Linear-parabolic undercut law for a flat release channel

A film is released from its substrate when an etchant removes a thin layer buried between the two. The etchant enters at an exposed edge and opens a channel under the film, and each reagent molecule that is to react must first cross the length of channel already opened. Diffusion and reaction therefore act in series, and the diffusion path lengthens as the etch proceeds. We derive the length L of the channel, called the undercut, as a function of the time t.

1. Premises

P1. Geometry. The release layer has a uniform thickness h. It occupies 0 < z < h and, at t = 0, the region x > 0. Its edge at x = 0 is straight, and nothing depends on the coordinate y along that edge. At time t the layer has been removed from 0 < x < L(t), with L(0) = 0. The plane x = 0 is the mouth of the channel, and the plane x = L is the etch front.

P2. Walls. The film and the substrate are rigid, and they neither react with the reagent nor absorb it. The channel keeps the height h, and no reagent crosses its walls.

P3. Transport. A liquid at rest fills the channel; the dissolved solid is taken to occupy the volume that it vacates, so the etch drives no flow. One reagent, of number density c, controls the etch. It moves by Fick's law with a constant diffusion coefficient D and is not consumed within the liquid. The reaction products stay dissolved and affect neither the diffusion nor the reaction.

P4. Reaction. The reaction at the front is irreversible and of first order. It consumes kcₛ reagent molecules per unit area and time, where cₛ is the value of c at the front. The rate constant k has the dimension of a velocity. By convention it counts reagent molecules consumed, and not formula units dissolved.

P5. Stoichiometry. The layer contains N formula units per unit volume, and dissolving one of them consumes g reagent molecules. The product gN is thus the reagent consumed per unit etched volume.

P6. Bath. The density at the mouth is held at the constant bath value c₀ over the whole height of the channel.

P7. Dilution. A volume of bath contains much less reagent than is needed to dissolve an equal volume of the layer:

ε = c₀/(gN) ≪ 1.   (1)

Premises P1 to P6 define the problem. Premise P7 is used to simplify it, and Section 7 bounds the error of that simplification.

2. The moving-boundary problem

Conservation of the reagent and Fick's law give ∂c/∂t = D(∂²c/∂x² + ∂²c/∂z²) in the channel. By P2 the normal flux vanishes at the walls, so ∂c/∂z = 0 at z = 0 and at z = h. A density that does not depend on z satisfies both wall conditions, and it is compatible with the conditions at the mouth and at the front, which do not contain z. Such a density has the same value cₛ at every height on the front. All parts of the front then advance at the same speed, and the front stays flat, as P1 requires. We therefore seek c(x,t), with the flux J = −D ∂c/∂x counted positive toward the front:

∂c/∂t = D ∂²c/∂x² for 0 < x < L(t),   c(0,t) = c₀.   (2)

Two further conditions are needed at the front, one to close the diffusion equation and one to fix the unknown position L(t).

The motion of the front follows from stoichiometry. Consider a length w of the edge, so that the front has the area hw. In a time dt the reaction consumes kcₛhw dt molecules by P4. In the same time it removes the volume hw dL, which by P5 takes gNhw dL molecules. Equating the two counts and cancelling hw gives

gN dL/dt = kcₛ.   (3)

The remaining condition follows from the balance of reagent in the channel. The amount present per unit cross-section is Q = ∫ c dx, taken from 0 to L. It grows by the influx at the mouth and falls by the consumption at the front:

dQ/dt = J(0,t) − kcₛ.

The same derivative can be calculated from Leibniz's rule for an integral with a moving limit. Since ∂c/∂t = −∂J/∂x, that rule gives

dQ/dt = cₛ dL/dt + J(0,t) − J(L,t).

Comparison of the two expressions yields

−D ∂c/∂x = kcₛ + cₛ dL/dt at x = L.   (4)

The flux arriving at the front thus has two parts. The first feeds the reaction, and the second brings the newly opened volume up to the density cₛ.

The thickness h appears in none of equations (2) to (4). The cross-section that carries the reagent and the area that consumes it are both proportional to h, so under these premises the undercut is independent of the thickness of the release layer.

3. Scales

At the start the front lies at the mouth, where cₛ = c₀. Equation (3) then gives the initial speed v₀. The ratio of D to k is a length ℓ, and the time needed to cover that length at the speed v₀ defines a time τ:

v₀ = kc₀/(gN) = εk,   ℓ = D/k,   τ = ℓ/v₀ = D/(εk²).   (5)

We introduce the dimensionless variables

u = c/c₀,   ξ = x/ℓ,   λ = L/ℓ,   θ = t/τ,

and write uₛ = cₛ/c₀. The derivatives transform as ∂/∂t = (εk²/D) ∂/∂θ and ∂/∂x = (k/D) ∂/∂ξ, and the speed of the front is dL/dt = εk dλ/dθ. We substitute these into (2), (4) and (3), and divide the diffusion equation by c₀k²/D and the two front conditions by kc₀. The result is

ε ∂u/∂θ = ∂²u/∂ξ²,   u(0,θ) = 1,   (6)

−∂u/∂ξ = uₛ(1 + ε dλ/dθ) at ξ = λ,   (7)

dλ/dθ = uₛ,   λ(0) = 0.   (8)

The single parameter left is ε. It multiplies the two terms that describe storage of reagent in the liquid: the change of density inside the channel in (6), and the filling of new volume in (7). It is also a ratio of times. The diffusion time across the length ℓ is ℓ²/D = D/k², which by (5) equals ετ. Under P7, diffusion over the distance ℓ is therefore fast compared with the motion of the front over the same distance.

4. The quasi-steady profile

We now use P7 and set ε = 0 in (6) and (7), keeping λ and θ fixed. This is the quasi-steady approximation. The dilution remains in the problem through the unit of time τ.

Equation (6) reduces to ∂²u/∂ξ² = 0. Its solution with u = 1 at the mouth is u = 1 − aξ, where the slope a may depend on time. Condition (7) reduces to −∂u/∂ξ = uₛ, which reads a = 1 − aλ. Hence a = 1/(1 + λ), and

u = 1 − ξ/(1 + λ),   uₛ = 1/(1 + λ).   (9)

In the original variables,

c = c₀[1 − kx/(D + kL)],   cₛ = c₀/(1 + kL/D).   (10)

The profile is a straight line, so the flux has the same value at every point of the channel. Calculated either as −D ∂c/∂x or as kcₛ, it is

J = c₀/(1/k + L/D).   (11)

The denominator is the sum of a reaction resistance 1/k, which is constant, and a diffusion resistance L/D, which grows with the undercut. Their ratio is kL/D = λ. The length ℓ is therefore the undercut at which the two resistances are equal, and by (10) the density at the front has there fallen to c₀/2.

5. The undercut law

Inserting kcₛ = J from (11) into (3) gives an ordinary differential equation for the undercut:

dL/dt = (c₀/(gN))/(1/k + L/D) = v₀/(1 + L/ℓ).   (12)

The variables separate:

(1/k + L/D) dL = (c₀/(gN)) dt.

Integration from L = 0 at t = 0 gives

L/k + L²/(2D) = c₀t/(gN),

and multiplication by 2D gives the linear-parabolic undercut law,

L² + 2(D/k)L = 2Dc₀t/(gN).   (13)

In the dimensionless variables it reads λ² + 2λ = 2θ. Adding 1 to both sides makes the left side the square (1 + λ)². Of the two roots, the one that starts from λ = 0 is

λ = √(1 + 2θ) − 1,

that is,

L = (D/k)[√(1 + 2k²c₀t/(gND)) − 1].   (14)

Differentiation gives dλ/dθ = 1/√(1 + 2θ) = 1/(1 + λ), in agreement with (8) and (9). The speed is positive and decreasing, so L(t) is an increasing, concave function. It has no upper limit: the etch slows down but does not stop.

It is useful to solve (13) for the time as well. With the parabolic rate constant

B = 2Dc₀/(gN) = 2εD = 2ℓv₀,

the time T that the law assigns to an undercut L is

T(L) = L/v₀ + L²/B = τ(λ + λ²/2).   (15)

The first term is the time the etch would take if the front were kept at the bath density. The second is the time it would take if the front consumed every arriving molecule at once. The two times add because the two resistances in (11) add.

6. The linear and parabolic regimes

For a short channel, L ≪ D/k, the term L² in (13) is small compared with 2(D/k)L. Expansion of the square root in (14) gives λ = θ − θ²/2 + …, whose leading term is

L ≈ v₀t = kc₀t/(gN).   (16)

The undercut grows linearly and does not depend on D. By (10) the density at the front is close to c₀, so the reaction sets the rate.

For a long channel, L ≫ D/k, the term L² dominates. Expansion for large θ gives λ = √(2θ) − 1 + …, where the omitted terms vanish as θ grows. The leading term is

L ≈ √(Bt) = √(2Dc₀t/(gN)).   (17)

The undercut grows as the square root of the time and, to leading order, does not depend on k. The density at the front is close to c₀D/(kL), which is small compared with c₀, so diffusion sets the rate.

The accuracy of each limiting form follows from (15). Setting t = T(L) and dividing first by L/v₀ and then by L²/B, we find

v₀t/L = 1 + λ/2,   √(Bt)/L = √(1 + 2/λ).   (18)

Both ratios exceed 1, so each limiting form overestimates the undercut given by (13); each leaves out one of the two resistances. The linear form is too large by less than one tenth for λ < 1/5. The parabolic form is too large by less than one tenth for λ > 9.52. Between these two lengths neither form reaches that accuracy, and by (15) the corresponding times differ by a factor of 249.

The passage from one regime to the other is described by the local exponent n = d ln L/d ln t. From θ = λ(2 + λ)/2 and dλ/dθ = 1/(1 + λ),

n = (θ/λ) dλ/dθ = (2 + λ)/(2(1 + λ)).   (19)

The exponent falls steadily from 1 at λ = 0, through 3/4 at λ = 1, toward 1/2 for large λ. The two resistances are equal at L = ℓ, but the two accumulated times in (15) are equal at L = 2ℓ. The factor 2 arises because the diffusion resistance grows from zero, so that its mean over the etched length is half its final value.

The full law (14) is compared with its linear form (16) and its parabolic form (17) in the figure, drawn in the variables λ and θ so that no parameter remains. On the logarithmic axes the slope of the full curve is the exponent n, and the curve bends from one straight line to the other while staying below both. Between the marked times θ = 0.22 and θ = 55, both limiting forms overestimate the undercut by more than one tenth.

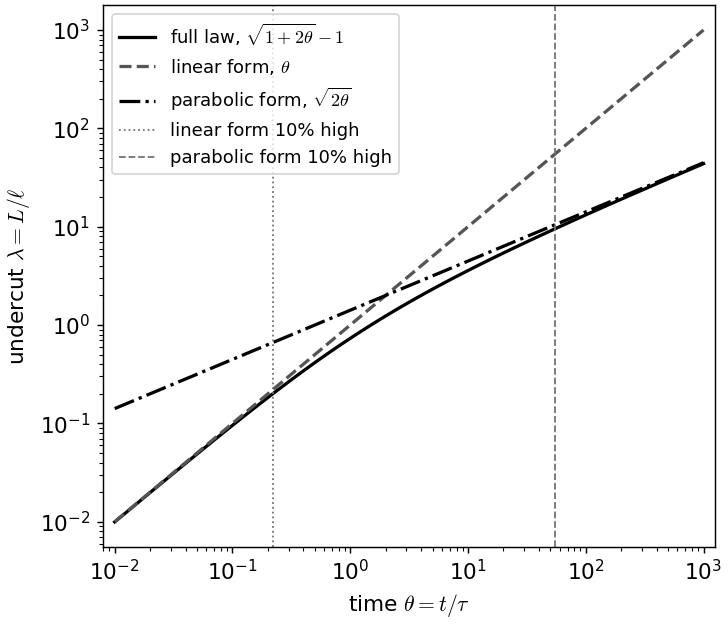

7. Error of the quasi-steady approximation

We return to the full equations (6) to (8), with ε > 0, and consider a solution that is smooth for θ > 0 and starts continuously from u = 1. Define the first moment of the reagent distribution,

M(θ) = ∫ ξu dξ, taken from 0 to λ.

By Leibniz's rule and (6),

ε dM/dθ = ελuₛ dλ/dθ + ∫ ξ (∂²u/∂ξ²) dξ.

Integration by parts turns the last integral into λ(∂u/∂ξ)ₛ − uₛ + 1, where the subscript s marks the value at the front and u = 1 at the mouth has been used. By (7),

λ(∂u/∂ξ)ₛ = −λuₛ − ελuₛ dλ/dθ.

The two terms that contain ελuₛ dλ/dθ cancel. Replacing uₛ by dλ/dθ according to (8), we are left with

ε dM/dθ = 1 − (1 + λ) dλ/dθ.

Both M and λ vanish at θ = 0, so integration over time gives

θ = λ + λ²/2 + εM.   (20)

No term has been dropped in obtaining (20). It differs from the undercut law (15) by εM, and it remains to bound M.

By the maximum principle for the diffusion equation, the largest and smallest values that u takes up to any given time occur at the mouth or at the front. At the mouth u = 1. At the front, (7) and (8) give the slope ∂u/∂ξ = −uₛ(1 + εuₛ). A maximum greater than 1 at the front would require a slope that is positive or zero, whereas this expression is then negative. Hence u ≤ 1. If u became negative, we could stop at a time at which its minimum still lay between −1/ε and 0. That minimum, lying at the front, would require a slope that is negative or zero, whereas the expression is then positive. Hence u ≥ 0.

From 0 ≤ u ≤ 1 it follows that 0 ≤ M ≤ λ²/2. Let t be the time at which the solution of the full problem reaches the undercut L. Equations (15) and (20) give t − T = τεM, and division by T = τλ(2 + λ)/2 yields

0 ≤ (t − T)/T ≤ ελ/(2 + λ) < ε.   (21)

Under P1 to P6, the law (13) therefore underestimates the etch time by a fraction smaller than ε, whatever the length of the channel. Premise P7 makes this fraction small in both regimes and in the passage between them.

The correction of first order in ε is found by evaluating M with the quasi-steady profile (9), since M is already multiplied by ε in (20):

M ≈ λ²/2 − λ³/(3(1 + λ)) = λ²(3 + λ)/(6(1 + λ)).

Using λ(3 + λ) = (1 + λ)(2 + λ) − 2, we obtain

(t − T)/T ≈ (ε/3)[1 − 2/((1 + λ)(2 + λ))].   (22)

This correction rises from zero for a short channel to ε/3 for a long one.

The long-channel value can be confirmed by solving the full problem in the limit k → ∞. In that limit cₛ = 0, and (3) and (4) combine into gN dL/dt = −D ∂c/∂x at the front. The functions

c = c₀[1 − erf(x/(2√(Dt)))/erf β],   L = 2β√(Dt)

satisfy (2) and give cₛ = 0 for any positive constant β. The flux at the front is c₀√(D/(πt)) exp(−β²)/erf β, and the speed of the front is β√(D/t). The front condition therefore fixes β through

ε = √π β exp(β²) erf β = 2β² + 4β⁴/3 + … .

The time needed to reach L is t = L²/(4β²D), while (15) gives T = L²/(2εD) in the same limit. Their ratio is ε/(2β²) = 1 + 2β²/3 + … = 1 + ε/3 + …, in agreement with (22).

8. Release time of a strip

Let the film be a long strip of width W, with both edges open to the bath. Until the two fronts meet, the remaining release layer separates the two channels, so each obeys (13) independently. The strip is free when L = W/2, and by (15) the release time is

tᵣ = (gN/c₀)[W/(2k) + W²/(8D)].   (23)

At fixed D and k, the release time is inversely proportional to c₀, whereas the crossover length D/k does not depend on c₀. A richer bath thus shortens both parts of the time by the same factor and leaves the regime of a given strip unchanged. A larger k shortens the first part and leaves the second as it is, so no increase of k brings tᵣ below gNW²/(8Dc₀). Halving the width divides the first part by 2 and the second by 4.

9. Numerical illustration

Consider a model of an InGaAs release layer under an InP film, etched in a selective acid. The film and the substrate are treated as the inert walls of P2. All material and etch parameters are assumed round values, and the results are those of the model:

density of formula units in the layer, N = 2 × 10²² cm⁻³;
reagent molecules per formula unit, g = 6;
reagent density in the bath, c₀ = 3 × 10²⁰ cm⁻³;
diffusion coefficient, D = 10⁻⁵ cm²/s;
rate constant, k = 10⁻³ cm/s.

Equation (1) gives ε = 0.00250, so P7 is satisfied. From (5), the initial speed is v₀ = 25 nm/s, the crossover length is ℓ = 100 µm, and the time scale is τ = 1.11 hours. The parabolic rate constant is B = 5 µm²/s. The thickness of the layer needs no value, since it has cancelled.

Take a strip of width W = 1000 µm, so that each front must advance 500 µm. Equations (15), (10), (12) and (19) give the following course of the etch, the last row being the moment of release.

L (µm)   |   time (hours)   |   cₛ/c₀   |   dL/dt (nm/s)   |   n
10   |   0.117   |   0.909   |   22.7   |   0.955
50   |   0.694   |   0.667   |   16.7   |   0.833
100   |   1.67   |   0.500   |   12.5   |   0.750
200   |   4.44   |   0.333   |   8.33   |   0.667
500   |   19.4   |   0.167   |   4.17   |   0.583

At release λ = 5, which lies in the range where neither limiting form is accurate to one tenth. The release time (23) is tᵣ = 19.4 hours, made up of 5.56 hours from the reaction term and 13.9 hours from the diffusion term. An extrapolation of the initial speed would give the first of these alone, too short by a factor of 3.50. By (21), the storage of reagent in the channel lengthens the release by at most 125 s, and the first-order expression (22) puts the delay at 56 s.

Because the width enters both terms of (23) and the rate constant only the first, halving the width shortens the release more than doubling the rate constant does. Doubling k reduces the release time of the model strip to 16.7 hours, whereas halving W reduces it to 6.25 hours.